# Continuing the self-energy: tail, positivity and normalisation

**Conventions.** We set $\hbar=k_B=1$. The inverse temperature $\beta=1/T$ is finite unless a limit is stated, $\omega_n=(2n+1)\pi T$, and energies are measured from the chemical potential. A flavour $a$ labels orbital and spin, and $n_a=c_a^\dagger c_a$.

**Model.** An impurity with a density-density interaction is coupled to a finite bath:

$$K=\sum_a\xi_a n_a+\frac12\sum_{a\ne b}U_{ab}\,n_an_b+\sum_{a,l}\left[\varepsilon_{al}\,\psi_{al}^\dagger\psi_{al}+V_{al}\left(c_a^\dagger\psi_{al}+\psi_{al}^\dagger c_a\right)\right].$$

All parameters are real and $U_{ab}=U_{ba}$. Averages are taken with $e^{-\beta K}/Z$, where $Z=\mathrm{Tr}\,e^{-\beta K}$. Since $K$ conserves the particle number of each flavour (impurity plus bath), the Green function is diagonal in $a$. Fix one flavour and drop its index:

$$G(\tau)=-\langle c(\tau)c^\dagger\rangle\quad(0<\tau<\beta),\qquad G(i\omega_n)=\int_0^\beta d\tau\,e^{i\omega_n\tau}G(\tau),$$

with $c(\tau)=e^{\tau K}ce^{-\tau K}$. The self-energy is defined by the Dyson equation

$$\frac1{G(z)}=z-\xi-\Delta(z)-\Sigma(z),\qquad \Delta(z)=\sum_l\frac{V_l^2}{z-\varepsilon_l}.\tag{1}$$

The total hybridisation weight is $\Delta_1=\sum_lV_l^2$.

## Problem 1. Spectral form and moments of G

On the space of operators define

$$(X|Y)=\langle X^\dagger Y+YX^\dagger\rangle,\qquad \mathcal LX=[X,K].$$

Show that $G$ is a matrix element of the resolvent of $\mathcal L$ and has a non-negative spectral function of weight 1. Express its first two moments through $\mathcal Lc$.

**Solution.** Let $K|i\rangle=E_i|i\rangle$, $p_i=e^{-\beta E_i}/Z$ and $X_{ij}=|i\rangle\langle j|$. Then

$$\mathcal LX_{ij}=(E_j-E_i)X_{ij},\qquad (X_{ij}|X_{kl})=(p_i+p_j)\,\delta_{ik}\delta_{jl}.$$

Every $p_i$ is positive, so $(\cdot|\cdot)$ is a scalar product. In it $\mathcal L$ has an orthogonal eigenbasis with real eigenvalues, so $\mathcal L$ is Hermitian.

With $c_{ij}=\langle i|c|j\rangle$,

$$G(\tau)=-\sum_{ij}p_i\,|c_{ij}|^2e^{-\tau(E_j-E_i)}.$$

Integrate over $\tau$, using $e^{i\omega_n\beta}=-1$ and $p_ie^{-\beta(E_j-E_i)}=p_j$. The result is the value at $z=i\omega_n$ of

$$G(z)=\sum_{ij}\frac{(p_i+p_j)|c_{ij}|^2}{z-(E_j-E_i)}=(c|(z-\mathcal L)^{-1}c)=\int d\omega\,\frac{A(\omega)}{z-\omega}.\tag{2}$$

Here $A$ is a finite sum of delta functions with non-negative weights. Its moments are $m_k=\int d\omega\,\omega^kA(\omega)=(c|\mathcal L^kc)$. The anticommutator $\{c,c^\dagger\}=1$ and the Hermiticity of $\mathcal L$ give

$$m_0=1,\qquad m_1=(c|\mathcal Lc),\qquad m_2=(\mathcal Lc|\mathcal Lc).\tag{3}$$

## Problem 2. The tail of Σ from the moments of G

Find the constants in $\Sigma(z)=\Sigma_\infty+\Sigma_1/z+O(z^{-2})$.

**Solution.** For $|z|$ beyond all poles, expand (2) as a geometric series:

$$G(z)=\frac1z\left[1+\frac{m_1}{z}+\frac{m_2}{z^2}+O(z^{-3})\right].$$

Invert with $(1+u)^{-1}=1-u+u^2-\dots$:

$$\frac1{G(z)}=z-m_1-\frac{m_2-m_1^2}{z}+O(z^{-2}).$$

Insert this and $\Delta(z)=\Delta_1/z+O(z^{-2})$ in (1), and compare powers of $z$:

$$\Sigma_\infty=m_1-\xi,\qquad \Sigma_1=m_2-m_1^2-\Delta_1.\tag{4}$$

So $\Sigma_\infty$ is the shift of the centre of $A$ from the bare level, and $\Sigma_1$ is the variance of $A$ less the hybridisation weight. Without a bath, $\Sigma_1=m_2-m_1^2$.

## Problem 3. The tail from equal-time averages

Evaluate (4) for the model. Specialise to the Hubbard interaction $Un_\uparrow n_\downarrow$.

**Solution.** Define the interaction energy felt by flavour $a$,

$$\Phi=\sum_{b\ne a}U_{ab}\,n_b.$$

It contains no operator of flavour $a$, so it commutes with $c$, $\psi_l$ and their adjoints. From $[c,c^\dagger c]=c$,

$$\mathcal Lc=(\xi+\Phi)\,c+\sum_lV_l\psi_l,\qquad \mathcal L\psi_l=\varepsilon_l\psi_l+V_lc.\tag{5}$$

The operators $c$ and $\psi_l$ are orthonormal. For real functions $F$ and $F'$, the factors $F(\Phi)$ and $F'(\Phi)$ can be pulled out of the anticommutator:

$$(F(\Phi)c\,|\,F'(\Phi)c)=\langle F(\Phi)F'(\Phi)\rangle,\qquad (\psi_l\,|\,F(\Phi)c)=0.\tag{6}$$

Then (3) gives

$$m_1=\xi+\langle\Phi\rangle,\qquad m_2=\langle(\xi+\Phi)^2\rangle+\Delta_1.$$

In (4), both $\xi$ and $\Delta_1$ cancel:

$$\Sigma_\infty=\langle\Phi\rangle=\sum_{b\ne a}U_{ab}\langle n_b\rangle,\tag{7}$$

$$\Sigma_1=\langle\Phi^2\rangle-\langle\Phi\rangle^2=\sum_{b,b'\ne a}U_{ab}U_{ab'}\left[\langle n_bn_{b'}\rangle-\langle n_b\rangle\langle n_{b'}\rangle\right].\tag{8}$$

Thus $\Sigma_\infty$ is the Hartree term and $\Sigma_1$ is a variance, hence non-negative. Both follow from equal-time averages, with no continuation. The bath and the temperature enter through those averages.

For the Hubbard interaction, $\Phi=Un_{-\sigma}$ and $n_{-\sigma}^2=n_{-\sigma}$. With $\bar n_{-\sigma}=\langle n_{-\sigma}\rangle$,

$$\Sigma_\sigma(i\omega_n)=U\bar n_{-\sigma}+\frac{U^2\,\bar n_{-\sigma}(1-\bar n_{-\sigma})}{i\omega_n}+O(\omega_n^{-2}).\tag{9}$$

## Problem 4. Positivity and normalisation

(a) Show that, for $\Sigma_1>0$,

$$S(z)\equiv\frac{\Sigma(z)-\Sigma_\infty}{\Sigma_1}=\int d\omega\,\frac{\rho(\omega)}{z-\omega},\qquad \rho\ge0,\qquad\int d\omega\,\rho(\omega)=1.\tag{10}$$

(b) Carry the result over to a finite periodic lattice with one site per cell, flavour-diagonal hopping and the same interaction on each site.

**Solution.** (a) Let $Q$ be the orthogonal projector onto the complement of the span of $c$ and the $\psi_l$. Define

$$f=(\Phi-\langle\Phi\rangle)\,c.$$

By (6), $f$ is orthogonal to $c$ and to every $\psi_l$, so $Qf=f$. By (6) and (8), $(f|f)=\Sigma_1$. The first equation of (5) becomes

$$\mathcal Lc=m_1c+\sum_lV_l\psi_l+f.$$

For non-real $z$, solve $(z-\mathcal L)X=c$ with

$$X=g\,c+\sum_lh_l\psi_l+Y,\qquad QY=Y.$$

By (2), $g=G(z)$. Hermiticity and (5) give $(c|\mathcal LY)=(f|Y)$ and $(\psi_l|\mathcal LY)=0$. Project the equation onto $c$, onto $\psi_l$ and with $Q$:

$$(z-m_1)\,g-\sum_lV_lh_l-(f|Y)=1,$$

$$(z-\varepsilon_l)\,h_l=V_l\,g,\qquad (z-Q\mathcal LQ)\,Y=g\,f.$$

Eliminate $h_l$ and $Y$:

$$\frac1{G(z)}=z-m_1-\Delta(z)-(f|(z-Q\mathcal LQ)^{-1}f).$$

Compare with (1), using $m_1=\xi+\Sigma_\infty$:

$$\Sigma(z)-\Sigma_\infty=(f|(z-Q\mathcal LQ)^{-1}f).\tag{11}$$

This has the form of (2), with $f$ in place of $c$. The operator $Q\mathcal LQ$ is Hermitian on the range of $Q$. It has there an orthonormal eigenbasis $e_r$ with real eigenvalues $\lambda_r$, so

$$\rho(\omega)=\frac1{\Sigma_1}\sum_r|(e_r|f)|^2\,\delta(\omega-\lambda_r).$$

Each weight is non-negative. By completeness the squared overlaps add up to $(f|f)=\Sigma_1$, which proves (10). If $\Sigma_1=0$, then $f=0$ and $\Sigma(z)=\Sigma_\infty$ for all $z$.

(b) On the lattice, $1/G_k=z-\xi_k-\Sigma_k$ with band energy $\xi_k$, and there is no bath term. Problem 2 gives $\Sigma_\infty=m_1-\xi_k$ and $\Sigma_1=m_2-m_1^2$. For $N_s$ sites at positions $R_j$,

$$\mathcal Lc_k=(\xi_k+\langle\Phi\rangle)\,c_k+f_k,\qquad f_k=\frac1{\sqrt{N_s}}\sum_je^{-ik\cdot R_j}\,(\Phi_j-\langle\Phi\rangle)\,c_j.$$

Products of an odd number of fermion operators on different sites anticommute, so terms with different sites drop out of the scalar products. Translation invariance then gives $(c_k|f_k)=0$ and $(f_k|f_k)=\langle\Phi^2\rangle-\langle\Phi\rangle^2$. Part (a) applies with $Q$ projecting out $c_k$. Hence (10) holds for each $k$ with its own $\rho_k$, and the constants (7) and (8) are independent of $k$.

## Problem 5. Continuing S like a Green function

(a) Find the imaginary-time equation for $\rho$.

(b) Derive bounds that data on the imaginary axis must obey.

(c) Find the effect of wrong constants $\Sigma_\infty'$ and $\Sigma_1'>0$.

(d) Show that any normalised, non-negative trial spectrum of bounded support gives a Green function with a non-negative spectral function and the correct $m_0$, $m_1$, $m_2$.

**Solution.** (a) For real $\omega$,

$$-\int_0^\beta d\tau\,e^{i\omega_n\tau}\frac{e^{-\tau\omega}}{1+e^{-\beta\omega}}=\frac1{i\omega_n-\omega}.$$

The $S(i\omega_n)$ are therefore the Fourier coefficients of

$$S(\tau)=-\int d\omega\,\frac{e^{-\tau\omega}}{1+e^{-\beta\omega}}\,\rho(\omega),\qquad 0<\tau<\beta.\tag{12}$$

It follows that $S(\tau)<0$ and $S(0^+)+S(\beta^-)=-1$. By (2), the same kernel links $G(\tau)$ to $A$, and $A$ obeys the same two constraints as $\rho$. A continuation method for non-negative, normalised fermionic spectra thus applies to $S$ unchanged. With the two constants held fixed, the covariance matrix of the $S$ data is that of the $\Sigma$ data divided by $\Sigma_1^2$.

(b) Put $z=i\nu$ with $\nu>0$ in (10):

$$W(\nu)\equiv-\nu\,\mathrm{Im}\,S(i\nu)=\int d\omega\,\rho(\omega)\frac{\nu^2}{\nu^2+\omega^2},\qquad \mathrm{Re}\,S(i\nu)=-\int d\omega\,\rho(\omega)\frac{\omega}{\nu^2+\omega^2}.$$

The factor $\nu^2/(\nu^2+\omega^2)$ lies in $(0,1]$, does not decrease with $\nu$, and is at least $1-\omega^2/\nu^2$. Also $|\omega|/(\nu^2+\omega^2)\le1/(2\nu)$. With $M_2=\int d\omega\,\omega^2\rho(\omega)$,

$$0<W(\nu)\le1,\qquad W(\nu)\ge1-\frac{M_2}{\nu^2},\qquad|\mathrm{Re}\,S(i\nu)|\le\frac1{2\nu}.\tag{13}$$

So $-\omega_n\,\mathrm{Im}\,\Sigma(i\omega_n)=\Sigma_1W(\omega_n)$ approaches $\Sigma_1$ monotonically from below. Read at a finite frequency, it underestimates $\Sigma_1$ by a fraction of at most $M_2/\omega_n^2$.

(c) The wrongly scaled function is

$$S'=\frac{\Sigma-\Sigma_\infty'}{\Sigma_1'}=\frac{\Sigma_1}{\Sigma_1'}\,S+\frac{\Sigma_\infty-\Sigma_\infty'}{\Sigma_1'}.\tag{14}$$

A spectral integral of finite weight vanishes as $\nu\to\infty$, so no such integral represents the constant term. If $\Sigma_\infty'$ is correct, the spectrum of $S'$ is non-negative with weight $\Sigma_1/\Sigma_1'$. This weight is the limit of $-\nu\,\mathrm{Im}\,S'(i\nu)$, so a spectrum constrained to weight 1 cannot reproduce the tail unless $\Sigma_1'=\Sigma_1$.

(d) From the trial spectrum $\tilde\rho$ build

$$\tilde\Sigma(z)=\Sigma_\infty+\Sigma_1\int d\omega\,\frac{\tilde\rho(\omega)}{z-\omega},\qquad \mathrm{Im}\,\tilde\Sigma(\omega+i0)=-\pi\Sigma_1\tilde\rho(\omega),\tag{15}$$

and define $\tilde G$ by (1). For $\mathrm{Im}\,z>0$, both $\mathrm{Im}\,\Delta$ and $\mathrm{Im}\,\tilde\Sigma$ are non-positive. Therefore

$$\mathrm{Im}\,\frac1{\tilde G(z)}\ge\mathrm{Im}\,z>0.$$

So $\tilde G$ is analytic in the upper half-plane with $\mathrm{Im}\,\tilde G<0$, and $\tilde A=-\mathrm{Im}\,\tilde G(\omega+i0)/\pi$ is non-negative. Expanding $\tilde G$ at large $z$ gives

$$\tilde m_0=1,\qquad\tilde m_1=\xi+\Sigma_\infty,\qquad\tilde m_2=\tilde m_1^2+\Delta_1+\Sigma_1.$$

By (4) these are the true moments, whatever the shape of $\tilde\rho$.

## Problem 6. Two solvable cases

Take the Hubbard interaction with $U>0$. Find $\rho$ for (a) the isolated atom, and (b) one bath level per spin with $\varepsilon=0$, $V_l=\gamma>0$ and $\xi=-U/2$, in the limit $T\to0$.

**Solution.** (a) Without a bath, $\Phi$ commutes with $K$, so $\mathcal L^kc=(\xi+\Phi)^kc$. By (2) and (6), for any density-density interaction,

$$G(z)=\left\langle\frac1{z-\xi-\Phi}\right\rangle.\tag{16}$$

Here $\Phi=U$ with probability $\bar n=\bar n_{-\sigma}$, and $\Phi=0$ otherwise. With $x=z-\xi$,

$$G=\frac{1-\bar n}{x}+\frac{\bar n}{x-U}=\frac{x-U(1-\bar n)}{x(x-U)},$$

$$\Sigma=x-\frac1G=U\bar n+\frac{U^2\bar n(1-\bar n)}{x-U(1-\bar n)}.$$

This reproduces (9). The spectrum $\rho$ is one delta function of weight 1 at $\omega=\xi+U(1-\bar n)$.

(b) $K$ is invariant under $c\to c^\dagger$, $\psi\to-\psi^\dagger$. Hence $\bar n=1/2$, $A$ is even and $G$ is odd in $z$. Define

$$r_1=\sqrt{U^2/16+\gamma^2},\qquad r_2=\sqrt{U^2/16+4\gamma^2}.$$

The sectors with one and with three electrons consist of two-level blocks with diagonal energies $0$ and $-U/2$ and coupling $\gamma$. Their levels are $-U/4\pm r_1$.

The two-electron sector contains a singlet block with the same diagonal energies and coupling $2\gamma$. Its levels are $-U/4\pm r_2$. All remaining states lie at $0$ or $-U/2$, so the ground state is at $-U/4-r_2$.

Adding or removing an electron gives poles of $G$ at $\pm\Omega_-$ and $\pm\Omega_+$, where $\Omega_\pm=r_2\pm r_1$. An odd function with these simple poles and with $m_0=1$ has the form

$$G(z)=\frac{z\,(z^2-\lambda^2)}{(z^2-\Omega_-^2)(z^2-\Omega_+^2)},$$

where

$$\Omega_-^2+\Omega_+^2=\frac{U^2}4+10\gamma^2,\qquad\Omega_-\Omega_+=3\gamma^2.$$

Its second moment is $m_2=\Omega_-^2+\Omega_+^2-\lambda^2$. Problem 3 gives $m_2=U^2/4+\gamma^2$, so $\lambda=3\gamma$. Partial fractions yield

$$\frac1G=z-\frac{\gamma^2}z-\frac{U^2}4\,\frac{z}{z^2-9\gamma^2}.$$

The pole at $z=0$ is the hybridisation $\Delta=\gamma^2/z$. What remains is

$$\Sigma=\frac U2+\frac{U^2}4\,\frac z{z^2-9\gamma^2},\qquad\rho(\omega)=\tfrac12\,\delta(\omega-3\gamma)+\tfrac12\,\delta(\omega+3\gamma).$$

The bath changes the shape of $\rho$, while $\Sigma_1=U^2/4$ keeps its atomic value at half filling. Omitting $\Delta_1$ from (4) would give $\Sigma_1'=U^2/4+\gamma^2$ and, by (14), the weight $U^2/(U^2+4\gamma^2)<1$.

## Problem 7. The constants of a t₂g shell

Take three orbitals $m=1,2,3$ with the same level $\xi$ and the same bath for all six flavours. Define the density-density interaction, with Hund coupling $I>0$ and $U>3I$, and the pair occupancies as follows.

| Pair of flavours | Interaction | Average of $n_an_b$ | Number of pairs |
|---|---|---|---|
| same orbital, opposite spins | $U_0=U$ | $D_0$ | 3 |
| different orbitals, opposite spins | $U_1=U-2I$ | $D_1$ | 6 |
| different orbitals, equal spins | $U_2=U-3I$ | $D_2$ | 6 |

Express $\Sigma_\infty$ and $\Sigma_1$ through the occupancy per flavour $\bar n$ and the $D_i$.

**Solution.** $K$ is invariant under permutations of the orbitals and under reversal of all spins. So $\bar n$ is the same for all flavours, and each $D_i$ is the same for all pairs of its class. For $a=1{\uparrow}$,

$$\Phi=U_0\,n_{1\downarrow}+U_1(n_{2\downarrow}+n_{3\downarrow})+U_2(n_{2\uparrow}+n_{3\uparrow}).$$

Equation (7) gives

$$\Sigma_\infty=(U_0+2U_1+2U_2)\,\bar n=5(U-2I)\,\bar n.\tag{17}$$

In $\langle\Phi^2\rangle$ the five squares contribute $B\bar n$, with $B=U_0^2+2U_1^2+2U_2^2$. The ten cross terms each occur twice:

| Pairs within $\Phi$ | Contribution of each |
|---|---|
| $(2{\uparrow},2{\downarrow})$, $(3{\uparrow},3{\downarrow})$ | $U_1U_2D_0$ |
| $(1{\downarrow},2{\uparrow})$, $(1{\downarrow},3{\uparrow})$ | $U_0U_2D_1$ |
| $(2{\downarrow},3{\uparrow})$, $(3{\downarrow},2{\uparrow})$ | $U_1U_2D_1$ |
| $(1{\downarrow},2{\downarrow})$, $(1{\downarrow},3{\downarrow})$ | $U_0U_1D_2$ |
| $(2{\downarrow},3{\downarrow})$ | $U_1^2D_2$ |
| $(2{\uparrow},3{\uparrow})$ | $U_2^2D_2$ |

Adding them in (8),

$$\Sigma_1=B\bar n-\Sigma_\infty^2+C_0D_0+C_1D_1+C_2D_2,\tag{18}$$

$$C_0=4U_1U_2,\qquad C_1=4U_2(U_0+U_1),\qquad C_2=2\left(2U_0U_1+U_1^2+U_2^2\right).$$

Unlike the Hubbard result (9), this is not fixed by the filling. All $C_i$ are positive and all $D_i$ are non-negative, so at a given filling

$$\Sigma_1\ge B\bar n-\Sigma_\infty^2.\tag{19}$$

For uncorrelated occupations, $D_i=\bar n^2$, the covariances with $b\ne b'$ in (8) vanish. Then $\Sigma_1$ reduces to $B\bar n(1-\bar n)$, a sum of five terms of the Hubbard form.

## Problem 8. A model for SrVO₃: the isolated shell

Model the t₂g shell of SrVO₃ by Problem 7 with the given $U=$ 4 eV and $I=$ 0.65 eV. Assume a filling of 1 electron per site, so $\bar n=1/6$. The numbers here and in Problem 9 are those of this model.

(a) Evaluate $\Sigma_\infty$ and the coefficients in (18).

(b) Remove the bath, assume a level $\xi=$ −1 eV and let $T\to0$. Find $\rho$ and check its normalisation.

(c) Follow the approach of $W(\nu)$ to 1.

**Solution.** (a) The interorbital interactions are $U_1=$ 2.70 eV and $U_2=$ 2.05 eV. Equation (17) gives $\Sigma_\infty=$ 2.25 eV. The coefficients are:

| Coefficient | Value (eV²) |
|---|---|
| $B$ | 38.985 |
| $C_0$ | 22.14 |
| $C_1$ | 54.94 |
| $C_2$ | 66.185 |

The lower bound (19) is $\Sigma_1^{\min}=$ 1.435 eV².

(b) The empty shell has energy 0, and one electron has energy $\xi$. A state with $N\ge2$ electrons lies at least $(N-1)(\xi+NU_2/2)$ above $\xi$. The assumed level obeys $-U_2<\xi<0$, so the six one-electron states are the ground states. They are equally probable as $T\to0$. Hence $\bar n=1/6$, all $D_i$ vanish, and (18) predicts $\Sigma_1=\Sigma_1^{\min}$.

If the electron has flavour $a$, then $\Phi=0$. Otherwise $\Phi$ equals $U_2$ (two states), $U_1$ (two states) or $U_0$ (one state). With $x=z-\xi$, (16) becomes

$$G=\sum_j\frac{q_j}{x-\Phi_j}=\frac{1/6}{x}+\frac{1/3}{x-U_2}+\frac{1/3}{x-U_1}+\frac{1/6}{x-U_0},$$

which defines the values $\Phi_j$ and their probabilities $q_j$.

Between neighbouring poles $G$ falls monotonically from $+\infty$ to $-\infty$, so each of the three gaps holds one zero $x_r$. The numerator of $G$ is cubic, so there are no further zeros. Thus $\Sigma=x-1/G$ has three poles, at $\lambda_r=\xi+x_r$, with residues

$$R_r=-\frac1{G'(x_r)}=\left[\sum_j\frac{q_j}{(x_r-\Phi_j)^2}\right]^{-1}>0.$$

Solving $G=0$ numerically gives:

| $r$ | $\lambda_r$ (eV) | $R_r$ (eV²) | $w_r=R_r/\Sigma_1^{\min}$ |
|---|---|---|---|
| 1 | -0.580 | 0.870 | 0.606 |
| 2 | 1.370 | 0.156 | 0.109 |
| 3 | 2.710 | 0.409 | 0.285 |

The residues add up to 1.435 eV², which is the variance $\Sigma_1^{\min}$ found from the occupations. So $\rho=\sum_rw_r\,\delta(\omega-\lambda_r)$ is non-negative and has weight 1.

(c) Here $W(\nu)=\sum_rw_r\,\nu^2/(\nu^2+\lambda_r^2)$, and $M_2=\sum_rw_r\lambda_r^2=$ 2.50 eV².

| $\nu$ (eV) | $W(\nu)$ | Lower bound $1-M_2/\nu^2$ |
|---|---|---|
| 2 | 0.7338 | 0.3749 |
| 5 | 0.9197 | 0.9000 |
| 10 | 0.9765 | 0.9750 |
| 20 | 0.9938 | 0.9937 |

The values rise towards 1 and obey (13). Reading $\Sigma_1$ from $-\nu\,\mathrm{Im}\,\Sigma(i\nu)$ at $\nu=$ 5 eV underestimates it by 8.0 %.

The gap between $W(\nu)$ and its lower bound closes quickly once $\nu$ exceeds $\sqrt{M_2}=$ 1.58 eV, and both curves approach 1 from below. They are plotted for the isolated shell with $U=$ 4 eV, $I=$ 0.65 eV and $\xi=$ −1 eV in the limit $T\to0$. Below $\sqrt{M_2}$, where $1-M_2/\nu^2$ is negative, the bound is drawn as zero, since there (13) only requires $0<W\le1$.

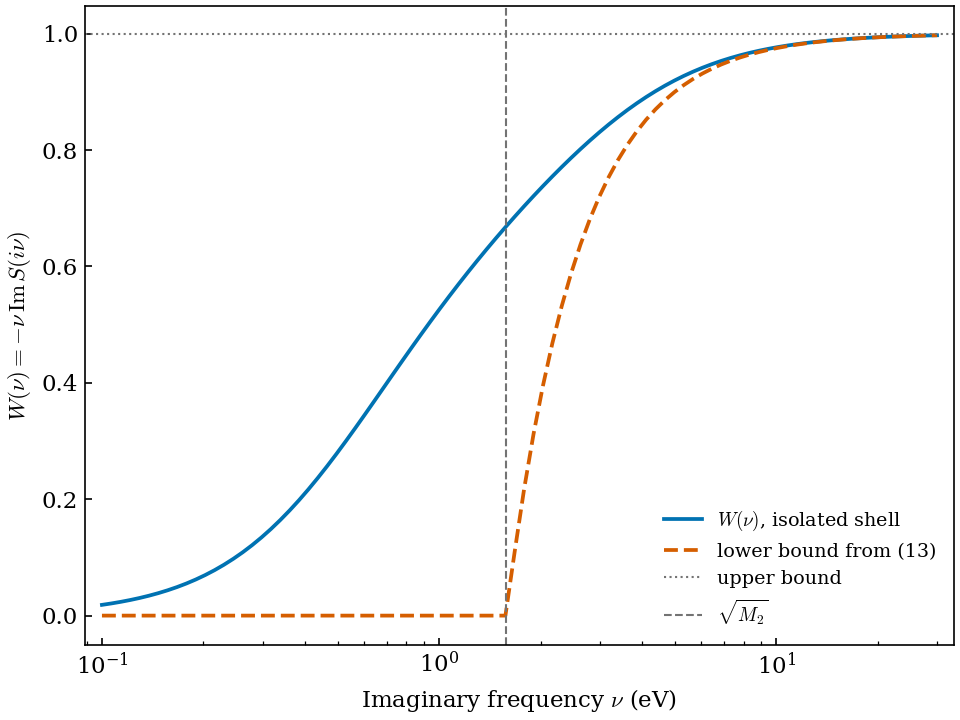

## Problem 9. The same shell with charge fluctuations

Keep $U$, $I$ and $\bar n=1/6$, and let the shell exchange electrons with a bath. In place of sampled Monte Carlo averages, assume $D_0=$ 0.005, $D_1=$ 0.01 and $D_2=$ 0.015.

(a) Show that these values belong to a probability distribution over the shell's configurations.

(b) Find $\Sigma_1$. Bound its error if each $D_i$ is uncertain by at most 0.001 at fixed filling.

(c) Find the spectral weight that results if $\Sigma_1$ is taken from the Hubbard formula (9), or from uncorrelated occupations.

(d) Test a made-up reading $-\mathrm{Im}\,\Sigma=$ 0.35 eV at a Matsubara frequency of 10 eV.

(e) State the function to be continued and the sum rule on the real axis.

**Solution.** (a) Use configurations with at most two electrons, and give each two-electron configuration the probability $D_i$ of its class. Their total probability is

$$P_2=3D_0+6D_1+6D_2,$$

which equals 0.165. To reach the occupancy $\bar n$, each one-electron configuration needs the probability $\bar n-D_0-2D_1-2D_2=$ 0.112. The empty shell takes the remainder, $1-6\bar n+P_2=P_2$. All these probabilities are non-negative and add up to 1.

(b) By (17), $\Sigma_\infty$ remains 2.25 eV. The pair terms in (18) add 1.653 eV² to $\Sigma_1^{\min}$, so $\Sigma_1=$ 3.088 eV². The pair terms supply more than half of the total.

Equation (18) is linear in the $D_i$. If each has an error of at most $\delta D$, then

$$|\delta\Sigma_1|\le(C_0+C_1+C_2)\,\delta D.$$

This bound is 0.143 eV², or 4.6 % of $\Sigma_1$.

(c) By (14), the weight is $\Sigma_1/\Sigma_1'$:

| Normalisation | $\Sigma_1'$ (eV²) | Weight |
|---|---|---|
| Hubbard, $U^2\bar n(1-\bar n)$ | 2.22 | 1.39 |
| uncorrelated, $B\bar n(1-\bar n)$ | 5.41 | 0.570 |
| equation (18) | 3.09 | 1 |

The Hubbard formula omits the interorbital terms and here gives a weight above 1. The uncorrelated formula omits the covariances $D_i-\bar n^2$, which are all negative for the assumed values, and gives a weight below 1.

(d) The reading gives $W=-\omega_n\,\mathrm{Im}\,\Sigma/\Sigma_1=$ 1.13. This exceeds 1 and violates (13), so no non-negative, normalised $\rho$ reproduces it. At this frequency the largest allowed value of $-\mathrm{Im}\,\Sigma$ is $\Sigma_1/\omega_n=$ 0.309 eV. With the uncorrelated normalisation the same reading would give 0.646, and the violation would go undetected.

(e) For this model the function to be continued is

$$S(i\omega_n)=\frac{\Sigma(i\omega_n)-2.25\ \mathrm{eV}}{3.09\ \mathrm{eV}^2}=\int d\omega\,\frac{\rho(\omega)}{i\omega_n-\omega},\qquad\rho\ge0,\qquad\int d\omega\,\rho(\omega)=1.$$

Its imaginary-time form is (12), with the kernel of a fermionic Green function. Inserting the continued spectrum in (15) gives a self-energy that tends to 2.25 eV at large frequency, has $\mathrm{Im}\,\Sigma(\omega+i0)\le0$, and obeys

$$-\frac1\pi\int d\omega\,\mathrm{Im}\,\Sigma(\omega+i0)=\Sigma_1=3.09\ \mathrm{eV}^2.$$